KNOCK-IN EFFICIENCY OF AN ADSORBED DOPANT LAYER

A surface exposed to a dopant-bearing gas and to energetic ions carries an adsorbed layer that the gas fills and the ions empty. An ion can remove an adsorbed atom by ejecting it into the gas (sputtering) or by driving it into the substrate (knock-in, or recoil implantation). The second process dopes the substrate. Its rate is derived here from four premises.

(i) The surface has N equivalent sites per unit area, each holding at most one dopant atom. The coverage c is the occupied fraction of the sites. It is uniform over the surface, and 0 ≤ c ≤ 1.

(ii) Dopant atoms stick on empty sites at the rate S(1 − c) per unit area. The sticking flux S is the arrival flux multiplied by the sticking probability on the bare surface. There is no thermal desorption and no thermal diffusion into the substrate.

(iii) The ions contain no dopant and occupy no sites. Their number flux is J, so that singly charged ions carry the current density j = eJ. They act independently, and they sputter and knock in adsorbed atoms at the rates Jac and Jbc per unit area. The yields a and b are positive numbers of atoms per ion, referred to full coverage. They do not depend on c, J or time.

(iv) An atom that leaves the layer frees its site and does not return. The dose D is the number of atoms per unit area delivered into the substrate; erosion of the substrate is not part of the model.

The total removal yield is written Y = a + b.

Problem 1. The coverage

For constant S and J, find the steady coverage and the way in which it is approached from an initial coverage c₀.

Solution. The layer holds Nc atoms per unit area. This number grows by sticking and falls by sputtering and knock-in:

N dc/dt = S(1 − c) − Jac − Jbc = S − (S + JY)c.   (1)

The right side vanishes at the steady coverage c_s. The difference c − c_s obeys N d(c − c_s)/dt = −(S + JY)(c − c_s), and therefore decays exponentially:

c(t) = c_s + (c₀ − c_s) exp(−t/τ),   (2)

c_s = S/(S + JY),   τ = N/(S + JY).   (3)

For positive S and J the steady coverage lies between 0 and 1. Since c moves monotonically from c₀ to c_s, it stays within the range of premise (i), and every initial coverage leads to the same steady state. The value of c_s is set by the ratio J/S. Doubling both fluxes leaves it unchanged and halves the relaxation time τ.

Problem 2. The steady doping rate and the knock-in efficiency

(a) Find the steady recoil doping rate R, and its limits at low and at high ion flux. (b) Find the probability that an atom, once adsorbed, ends in the substrate. (c) Determine how the dopant delivered per ion changes as R is brought towards its high-flux limit.

Solution. (a) The knock-in rate is Jbc. With the steady coverage (3),

R = Jb c_s = JbS/[S + J(a + b)].   (4)

Define the knock-in efficiency η and the reduced ion flux x by

η = b/(a + b),   x = JY/S.

Then Jb = ηSx, and the steady state takes the form

c_s = 1/(1 + x),   R = ηS x/(1 + x).   (5)

The reciprocal of (4) separates into two terms:

1/R = 1/(Jb) + 1/(ηS).   (6)

Both are positive, so R is smaller than either Jb or ηS. For x ≪ 1 the first term dominates. The layer is nearly full and R ≈ Jb: the ions limit the rate, and a larger gas supply finds few empty sites to fill. For x ≫ 1 the second term dominates. The layer is nearly bare, and

R → ηS = S b/(a + b) as J → ∞ at fixed S.

The supply now limits the rate, because a rise in J is offset by a fall in coverage, c_s ≈ S/(JY). The two asymptotes Jb and ηS cross at the flux J* = S/Y. There x = 1, the layer is half full, and R is half of its ceiling ηS.

(b) The rates Jbc and Jac are shared among Nc atoms per unit area. Each adsorbed atom therefore has the probability Jb/N per unit time of being knocked in, and Ja/N of being sputtered. It is still on its site a time t after adsorption with probability exp(−JYt/N). The probability that it eventually leaves by knock-in is

∫₀^∞ (Jb/N) exp(−JYt/N) dt = b/Y = η.

The ion flux sets the mean residence time N/(JY) but cancels from the branching between the two exits. Equation (5) agrees with this, since it can be written R = η S(1 − c_s): at any ion flux the fraction η of the atoms that actually stick is knocked in. The ratio R/S falls short of η because occupied sites block adsorption, and it approaches η as the ions clear them.

(c) The dopant delivered per ion is R/J = b c_s, while the fraction of the ceiling reached is R/(ηS) = 1 − c_s. The two are tied by

R/(Jb) + R/(ηS) = 1.

A gain in the use of the gas is thus paid for by an equal loss in the use of the ions. To reach nine tenths of the ceiling requires x = 9, and each ion then delivers b/10 atoms on average.

Problem 3. The dose and its control

(a) The ions are switched on at t = 0, when the coverage is c₀. Find the dose D(t), and compare an initially full layer with an initially bare one. (b) A run is ended either after a fixed time t or at a fixed ion fluence Φ = Jt, that is, at a fixed collected ion charge. The fluxes are constant during the run but differ from their nominal values by small amounts δJ and δS, with a and b unchanged. Find the error of the steady part Rt of the dose under each rule.

Solution. (a) Integrating Jbc with the coverage (2) gives

D(t) = Jb c_s t + Jbτ (c₀ − c_s)[1 − exp(−t/τ)].

By (3), JYτ = N(1 − c_s), and hence Jbτ = ηN(1 − c_s). The dose is

D(t) = Rt + ηN(1 − c_s)(c₀ − c_s)[1 − exp(−t/τ)].   (7)

For t ≫ τ this is a straight line of slope R with a constant offset. The offset is +ηN(1 − c_s)² for an initially full layer and −ηN c_s(1 − c_s) for an initially bare one. The two doses differ by ηN(1 − c_s). Since D is linear in c₀, this is the largest change of dose that an unknown initial coverage can cause, and it is less than ηN however long the run lasts.

A layer deposited beforehand and bombarded with the gas shut off is the case S = 0, for which c_s = 0 and R = 0. Equation (7) reduces to

D = ηNc₀[1 − exp(−YΦ/N)].

At large fluence the fraction η of the initial stock Nc₀ has been delivered, as Problem 2(b) requires.

(b) The logarithm of (4) is ln R = ln b + ln J + ln S − ln(S + JY). Its derivatives are

∂ln R/∂ln J = 1 − JY/(S + JY) = c_s,

∂ln R/∂ln S = 1 − S/(S + JY) = 1 − c_s.

At fixed time the steady dose Rt varies as R. At fixed fluence it equals (R/J)Φ and varies as R/J. To first order in the deviations,

δD/D = c_s δJ/J + (1 − c_s) δS/S   (fixed time),   (8)

δD/D = −(1 − c_s) δJ/J + (1 − c_s) δS/S   (fixed fluence).   (9)

An error in the supply has the same effect under both rules. An error in the ion flux enters with a weight of magnitude c_s under the first rule and 1 − c_s under the second. Counting ion charge is therefore the less sensitive rule for J < J*, where c_s > 1/2, and timing is the less sensitive rule for J > J*. In the supply-limited regime the ion charge does not determine the dose: the steady part tends to ηSt, which does not contain J.

Problem 4. Pulsed ion flux

The ion flux equals J for a time t_on = f t_p and is zero for the remaining time t_off = (1 − f)t_p of each period t_p, with duty factor 0 < f < 1. The sticking flux S acts throughout. Find the mean doping rate in the periodic state, and compare it with the rate for a continuous ion flux of the same mean value fJ.

Solution. Let c_s, τ and R be the values (3) and (4) for the flux J during the pulse, and define

α = t_on/τ = f t_p(S + JY)/N,   β = S t_off/N = (1 − f)t_p S/N.

Let c₁ be the coverage at the start of a pulse and c₂ that at its end. During the pulse, (2) applies as it stands. Between pulses it applies with J = 0, so that the layer relaxes towards full coverage with the time constant N/S. Periodicity requires

c₂ − c_s = (c₁ − c_s) exp(−α),   1 − c₁ = (1 − c₂) exp(−β).

Write y = c₁ − c_s and eliminate c₂:

1 − c_s − y = [1 − c_s − y exp(−α)] exp(−β),

y = (1 − c_s)[1 − exp(−β)]/[1 − exp(−α − β)].

The dose per pulse follows from (7) with c₀ = c₁ and t = t_on. Dividing it by the period gives the mean rate

⟨R⟩ = fR + ηN(1 − c_s)² G/t_p,   (10)

where

G = [1 − exp(−α)][1 − exp(−β)]/[1 − exp(−α − β)] = 2/[coth(α/2) + coth(β/2)].

The second term of (10) is the gain from the refilling of the layer between pulses.

For a short period, α ≪ 1 and β ≪ 1, the function G tends to αβ/(α + β). Since α + β = t_p(S + fJY)/N,

αβ/(α + β) = t_p f(1 − f) S(S + JY)/[N(S + fJY)].

Insert this in (10), with 1 − c_s = JY/(S + JY) and ηY = b. The second term becomes fR (1 − f)JY/(S + fJY), and the sum is

⟨R⟩ → fR (S + JY)/(S + fJY) = fJbS/(S + fJY).   (11)

This is the steady rate (4) with J replaced by the mean flux fJ. Under short pulses it is the mean flux that must be compared with J* to decide whether the ions or the supply limit the rate.

For any finite period, the inequality coth z > 1/z for z > 0 gives G < αβ/(α + β). The mean rate is therefore below the value (11): at a given mean ion flux and given yields, pulsing delivers less dopant than a continuous flux. In the opposite limit, α ≫ 1 and β ≫ 1, G tends to 1. Each pulse then starts on a full layer and delivers R t_on + ηN(1 − c_s)², in agreement with Problem 3(a).

Problem 5. A collision model for the knock-in yield

An ion of mass M₁ and energy E arrives along the surface normal and strikes an adsorbed atom of mass M₂ at rest. Treat the collision as classical, nonrelativistic and elastic, between two free particles with an assumed repulsive potential V(r) = C/r². Assume that knock-in results from this direct collision and from no other, and that it takes place when the kinetic energy of the atom's motion along the inward normal exceeds a barrier U. The sites form a square grid, and the ions arrive at random points. Find b.

Solution. The energy in the centre-of-mass frame is E_c = EM₂/(M₁ + M₂). For impact parameter p, the classical deflection integral for a central potential gives the scattering angle in that frame:

θ = π − 2p ∫ dr/{r² √[1 − V(r)/E_c − p²/r²]},

where r runs from the distance of closest approach r₀ to infinity. For the inverse-square potential the expression under the root is 1 − r₀²/r², with r₀² = p² + C/E_c. The substitution w = r₀/r turns the integral into (1/r₀) ∫₀¹ dw/√(1 − w²) = π/(2r₀). Hence

θ = π[1 − p/√(p² + C/E_c)].   (12)

The angle falls monotonically from π in a head-on collision to zero at large p.

If the ion has speed v, the centre of mass moves inward with speed u = M₁v/(M₁ + M₂). In the centre-of-mass frame the atom has the inward velocity component −u before the collision and −u cos θ after it. In the laboratory its inward component is then u(1 − cos θ) = 2u sin²(θ/2). The energy of this normal motion is

E_n = 2M₂u² sin⁴(θ/2) = E_max sin⁴(θ/2),   E_max = 4M₁M₂E/(M₁ + M₂)².

If E_max ≤ U, the yield is zero. Otherwise the condition E_n > U holds for θ > θ_U, where

θ_U = 2 arcsin[(U/E_max)^(1/4)].   (13)

By (12), these angles belong to impact parameters below a limit p_U. With q = 1 − θ_U/π, equation (12) reads q² = p_U²/(p_U² + C/E_c), so that

p_U² = (C/E_c) q²/(1 − q²).   (14)

Each adsorbed atom thus presents a disc of area πp_U² to the ions. The discs do not overlap if 2p_U is less than the site spacing 1/√N. Under this condition an ion hits one of them with probability Ncπp_U². This is proportional to c, as premise (iii) demands, and comparison with the rate Jbc gives

b = πN p_U² = πN (C/E_c) q²/(1 − q²).   (15)

Problem 6. Phosphorus from phosphine on silicon under 2 keV ions

A silicon surface is exposed to phosphine, PH₃, at a partial pressure p_g = 0.01 Pa and a temperature T = 300 K, and to Ar⁺ ions of energy E = 2 keV at normal incidence. The masses are M₁ = 40 amu for the ion, M₂ = 31 amu for phosphorus and m = 34 amu for the molecule. Take the gas to be ideal and Maxwellian. Each molecule that sticks leaves one phosphorus atom, and its hydrogen occupies no sites.

Represent the surface by a model with the following assumed parameters: site density N = 7 × 10¹⁴ cm⁻², sticking probability on the bare surface s₀ = 0.1, sputtering yield a = 0.5, potential constant C = 2 eV nm² and barrier U = 20 eV. All the results below are those of this model.

(a) Find S, b, η and the ceiling of the doping rate. (b) Find the steady state at ion current densities of 0.1, 1 and 10 mA/cm², and the sensitivity of the dose to the ion current. (c) At 1 mA/cm², find the time needed to deliver 2 × 10¹⁴ cm⁻² from a full and from a bare surface. (d) Find the mean rate for pulses of 10 mA/cm² with duty factor 0.1, for periods of 1 ms and 1 s.

Solution. (a) For an ideal Maxwellian gas the arrival flux is given by the Hertz–Knudsen formula,

Γ = p_g/√(2πm k_B T) = 2.61 × 10¹⁶ cm⁻² s⁻¹,

and the sticking flux is S = s₀Γ = 2.61 × 10¹⁵ cm⁻² s⁻¹.

The collision has E_c = 873 eV and E_max = 1.97 keV, which exceeds U. Equation (13) gives θ_U = 0.646 rad, so that q = 0.794, and (14) gives p_U = 0.0626 nm. The disc diameter, 0.125 nm, is less than the site spacing of 0.378 nm, and (15) applies:

b = 0.0861,   Y = a + b = 0.586,   η = b/(a + b) = 0.147.

The ceiling of the doping rate is

ηS = 3.83 × 10¹⁴ cm⁻² s⁻¹.

Of the phosphorus atoms that stick, 14.7 % are knocked in and the rest are sputtered. At high ion flux the delivered atoms amount to the fraction s₀η = 0.0147 of the arriving molecules. The crossover between the two regimes lies at the current density eJ* = eS/Y = 0.713 mA/cm².

(b) With J = j/e, equations (3) to (5) give the following values.

j (mA/cm²) | x | c_s | τ (ms) | R (cm⁻² s⁻¹) | R/(ηS)
0.1 | 0.140 | 0.877 | 235 | 4.71 × 10¹³ | 0.123
1 | 1.40 | 0.416 | 112 | 2.24 × 10¹⁴ | 0.584
10 | 14.0 | 0.0666 | 17.9 | 3.58 × 10¹⁴ | 0.933

From the first row to the last the ion current rises by a factor of 100, while the doping rate rises by a factor of 7.59. The number of phosphorus atoms delivered per ion falls from 0.0755 to 0.00573.

The first row lies below the crossover. By (8) and (9), an excess of 1 % in the ion current raises the steady dose by 0.88 % at fixed time and lowers it by 0.12 % at fixed fluence, so charge counting gives the smaller error. The last row lies above the crossover. There the same excess raises the dose by 0.067 % at fixed time and lowers it by 0.93 % at fixed fluence, so timing gives the smaller error.

The ion current density j is varied continuously in the figure, which shows the steady rate (4) on logarithmic axes at fixed S = 2.61 × 10¹⁵ cm⁻² s⁻¹, a = 0.5 and b = 0.0861, with the three rows of the table marked. The rate follows Jb at low current and levels off towards the ceiling ηS = 3.83 × 10¹⁴ cm⁻² s⁻¹ at high current. The two asymptotes cross at eJ* = 0.713 mA/cm², where R is half of the ceiling.

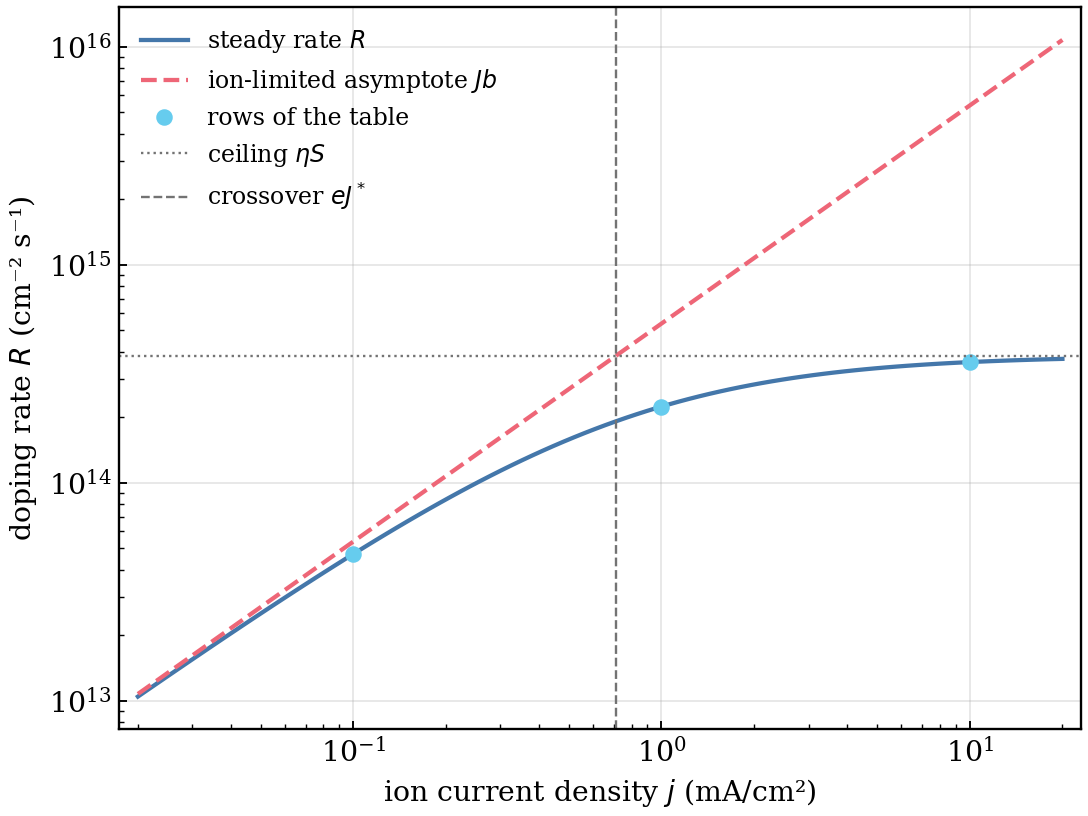

(c) The steady rate alone would give the time D/R = 0.894 s. The offset in (7) adds up to 3.50 × 10¹³ cm⁻² for a full layer and subtracts up to 2.50 × 10¹³ cm⁻² for a bare one. Since dD/dt = Jbc is positive for t > 0, equation (7) has a single root t for the required dose. Solving it numerically gives

t = 0.738 s for c₀ = 1,   t = 1.01 s for c₀ = 0.

For runs of equal length with t ≫ τ, the two starting states differ in dose by ηN(1 − c_s) = 6.00 × 10¹³ cm⁻², which is 30 % of the required dose.

(d) The flux during a pulse is that of the last row of the table, and the mean flux is that of the middle row. For the period of 1 ms, α = 0.00560 and β = 0.00335. Equation (10) gives ⟨R⟩ = 2.24 × 10¹⁴ cm⁻² s⁻¹, which lies below the continuous rate (11) by a relative amount of 1.3 × 10⁻⁶.

For the period of 1 s, α = 5.60 and β = 3.35. The coverage now swings between c₁ = 0.968 at the start of a pulse and c₂ = 0.0699 at its end, so the later ions of each pulse meet a depleted layer. Equation (10) gives ⟨R⟩ = 1.22 × 10¹⁴ cm⁻² s⁻¹. With the same gas supply and the same mean ion current, the short pulses reach 58.4 % and the long pulses 31.8 % of the ceiling S b/(a + b).